## How much of the seed's energy noise survives a saturated amplifier?

The first chamber of a two-chamber ArF laser supplies a seed pulse, and the second amplifies it in a single pass. The output intensity is 5 times the saturation intensity of the second chamber. The seed energy fluctuates from shot to shot. What fraction of its relative fluctuation reaches the output, and does driving the amplifier harder with more seed keep reducing that fraction?

## Answer

Let $I_\text{in}$ and $I_\text{out}$ be the intensities at the two ends of the amplifier and $I_s$ its saturation intensity. For small changes of the seed at fixed pumping,

$$
T\equiv\frac{d\ln I_\text{out}}{d\ln I_\text{in}}
=\frac{1+I_\text{in}/I_s}{1+I_\text{out}/I_s}.
$$

Amplification makes $I_\text{out}>I_\text{in}$, so $T<1$ and relative noise is damped. More seed does not keep lowering $T$, however: for a given amplifier, $T$ has a minimum at $I_\text{in}I_\text{out}=I_s^2$. The derivation follows.

### Premises

1. The beam is uniform over its cross-section and travels once through the medium, from $z=0$ to $z=L$, at speed $v$.
2. The gain is homogeneous: all the inversion couples to the light with the same stimulated-emission cross-section $\sigma$. The lower level is empty, so the inversion density $N$ equals the upper-level density.
3. Pumping fills the upper level at a rate $R(z)$ per volume, the same at all times and in every shot. Without light, the upper level decays with lifetime $\tau$. Both $\sigma$ and $\tau$ are constant along the amplifier.
4. There is no background loss, and spontaneous emission into the beam is left out.
5. The medium is quasi-steady: the intensity changes slowly compared with the response time of the inversion, which is found below.

Intensity $I$ means power per area, and gain coefficients refer to intensity, not to field amplitude.

### Step 1: the saturated gain

A photon has energy $h\nu$, so the photon flux is $I/(h\nu)$ and each excited particle undergoes stimulated emission at the rate $\sigma I/(h\nu)$. The upper level therefore obeys

$$
\frac{\partial N}{\partial t}=R-\frac{N}{\tau}-\frac{\sigma I}{h\nu}N .
$$

Define $I_s=h\nu/(\sigma\tau)$. The two loss terms then combine:

$$
\frac{\partial N}{\partial t}=R-\frac{N}{\tau}\left(1+\frac{I}{I_s}\right).
$$

At constant $I$, a deviation from the steady value decays exponentially with the time constant $\tau/(1+I/I_s)$. This is the response time meant in premise 5. Setting the time derivative to zero under that premise gives

$$
N=\frac{R\tau}{1+I/I_s},\qquad
g=\sigma N=\frac{g_0(z)}{1+I/I_s},\qquad g_0(z)=\sigma\tau R(z).
$$

Here $g_0$ is the small-signal gain coefficient.

### Step 2: growth along the amplifier

Each stimulated emission adds one photon energy to the beam. The energy density of the beam is $I/v$, so energy conservation reads

$$
\frac{\partial I}{\partial z}+\frac1v\frac{\partial I}{\partial t}=gI .
$$

Introduce the retarded time $\theta=t-z/v$, which labels a slice of the pulse. Moving along $z$ at fixed $\theta$ means advancing $t$ by $dz/v$, so the left side is exactly the derivative of $I$ with respect to $z$ at fixed $\theta$. For each slice,

$$
\frac{dI}{dz}=\frac{g_0(z)\,I}{1+I/I_s}. \tag{1}
$$

The transit time through the chamber has dropped out. It need not be short compared with the pulse.

### Step 3: integrate

Since $I>0$, equation (1) can be separated:

$$
\left(\frac1I+\frac1{I_s}\right)dI=g_0(z)\,dz .
$$

Write $x=I_\text{in}/I_s$, $y=I_\text{out}/I_s$ and $G=\int_0^L g_0(z)\,dz>0$. Integrating from one end to the other yields

$$
\ln\frac yx+y-x=G. \tag{2}
$$

The function $F(u)=\ln u+u$ rises strictly from $-\infty$ to $\infty$ for $u>0$. Equation (2) says $F(y)=F(x)+G$, so each seed level gives one output level, and $y>x$.

### Step 4: vary the seed

The pumping is the same in every shot, so $G$ stays fixed when the seed changes. Differentiating (2) gives

$$
\left(\frac1y+1\right)dy=\left(\frac1x+1\right)dx .
$$

With $dy=y\,d\ln y$ and $dx=x\,d\ln x$, this becomes

$$
(1+y)\,d\ln y=(1+x)\,d\ln x .
$$

Because $I_s$ is constant, $d\ln y=d\ln I_\text{out}$ and $d\ln x=d\ln I_\text{in}$. Hence

$$
\boxed{T=\frac{d\ln I_\text{out}}{d\ln I_\text{in}}=\frac{1+x}{1+y}
=\frac{1+I_\text{in}/I_s}{1+I_\text{out}/I_s}} \tag{3}
$$

The shape of $g_0(z)$ does not matter: it enters only through its integral $G$, which is held fixed.

### Step 5: from intensity to pulse energy

Let $A$ be the beam area. The pulse energies are

$$
E_\text{in}=A\int I_\text{in}(\theta)\,d\theta,\qquad
E_\text{out}=A\int I_\text{out}(\theta)\,d\theta .
$$

Suppose that a fluctuation multiplies the whole seed waveform by a common factor $s$, leaving its shape unchanged. Then $d\ln E_\text{in}=d\ln s$. Each output slice changes by $dI_\text{out}=T(\theta)I_\text{out}(\theta)\,d\ln s$, so

$$
\frac{d\ln E_\text{out}}{d\ln E_\text{in}}
=\frac{\int T(\theta)\,I_\text{out}(\theta)\,d\theta}{\int I_\text{out}(\theta)\,d\theta}. \tag{4}
$$

The energy noise is transferred by the average of $T$, weighted with the output intensity. For a flat-topped pulse whose edges are left out of the energy, $T$ is the same in every slice, and (4) reduces to (3).

For small random fluctuations, the relative output deviation is $T$ times the relative seed deviation to first order. Squaring, averaging over shots and taking the root gives the same factor for the rms values:

$$
\left(\frac{\delta E}{E}\right)_\text{out,rms}=T\left(\frac{\delta E}{E}\right)_\text{in,rms}. \tag{5}
$$

### What saturation does, and what it does not do

**The output must be saturated more strongly than the input.** From (3),

$$
1-T=\frac{y-x}{1+y}.
$$

If both ends are far below saturation, $1-T<y$ tends to zero and the noise passes undamped. If the seed itself is far above saturation, (2) gives $y-x<G$, so $1-T<G/(1+x)$ also tends to zero at fixed $G$. Damping is strong when $y\gg1$ and $y\gg x$ together.

**The absolute fluctuation still grows.** Multiplying (3) by $y/x$ gives

$$
\frac{dI_\text{out}}{dI_\text{in}}=\frac{1+1/x}{1+1/y}>1 .
$$

The relative noise falls because the mean intensity grows by a larger factor than the fluctuation does.

**A given amplifier has a best seed level.** Hold $G$ fixed and differentiate $\ln T=\ln(1+x)-\ln(1+y)$, using $d\ln y/d\ln x=T$:

$$
\frac{d\ln T}{d\ln x}=\frac{x}{1+x}-\frac{y}{1+y}\,\frac{1+x}{1+y}
=\frac{x(1+y)^2-y(1+x)^2}{(1+x)(1+y)^2}.
$$

In the numerator the terms $2xy$ cancel, and the rest factorises:

$$
\frac{d\ln T}{d\ln x}=\frac{(y-x)(xy-1)}{(1+x)(1+y)^2}. \tag{6}
$$

Since $y>x$, the sign is that of $xy-1$. As the seed increases from zero without bound, $y$ rises with $x$, so $xy$ passes through 1 once, from below. There $T$ has its minimum, and inserting $x=1/y$ into (3) gives

$$
T_\text{min}=\frac{1+1/y}{1+y}=\frac1y=x .
$$

Beyond this point, additional seed weakens the damping, which answers the second part of the question.

### Numerical illustration

Treat the second chamber as a model amplifier obeying the premises above, with a flat-topped pulse. The output condition is $y=I_\text{out}/I_s=$ 5. I assume a seed level $x=I_\text{in}/I_s=$ 0.1 and an assumed rms seed energy noise of 3 %.

Equation (3) gives

$$
T=\frac{1+x}{1+y},
$$

which is 0.183. By (5), the output energy noise caused by the seed is 0.550 % rms.

As a check with finite changes, equation (2) fixes $G$ at 8.81. Keeping this $G$ and solving (2) again with the seed raised by 3 % raises the output by 0.543 %. Lowering the seed by the same fraction lowers the output by 0.557 %. The first-order value lies between the two.

Here $xy$ is 0.500, below 1, so a somewhat stronger seed would still improve the damping of this amplifier. Solving (2) together with $xy=1$ puts the best seed level at $x=$ 0.180, where $T$ reaches its minimum of 0.180. At the assumed seed level, the model amplifier thus passes 18.3 % of the relative seed noise, and changing the seed level alone cannot bring this below 18.0 %.

The seed level $x$ is varied here for the same model amplifier, with $G$ held fixed at 8.81, and the curve shows the resulting $T$. It falls to its minimum at $x=$ 0.180 and climbs back towards 1 on both sides, where the seed is either too weak to saturate the output or strong enough to saturate the input as well. The assumed seed level lies just to the left of the minimum.

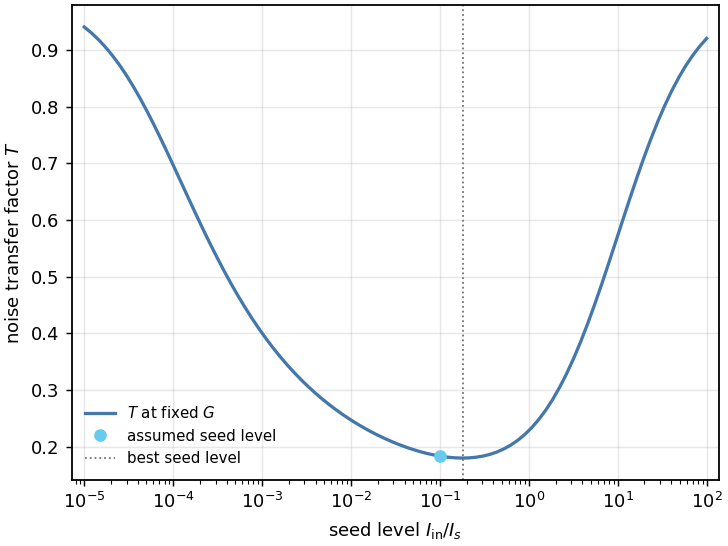

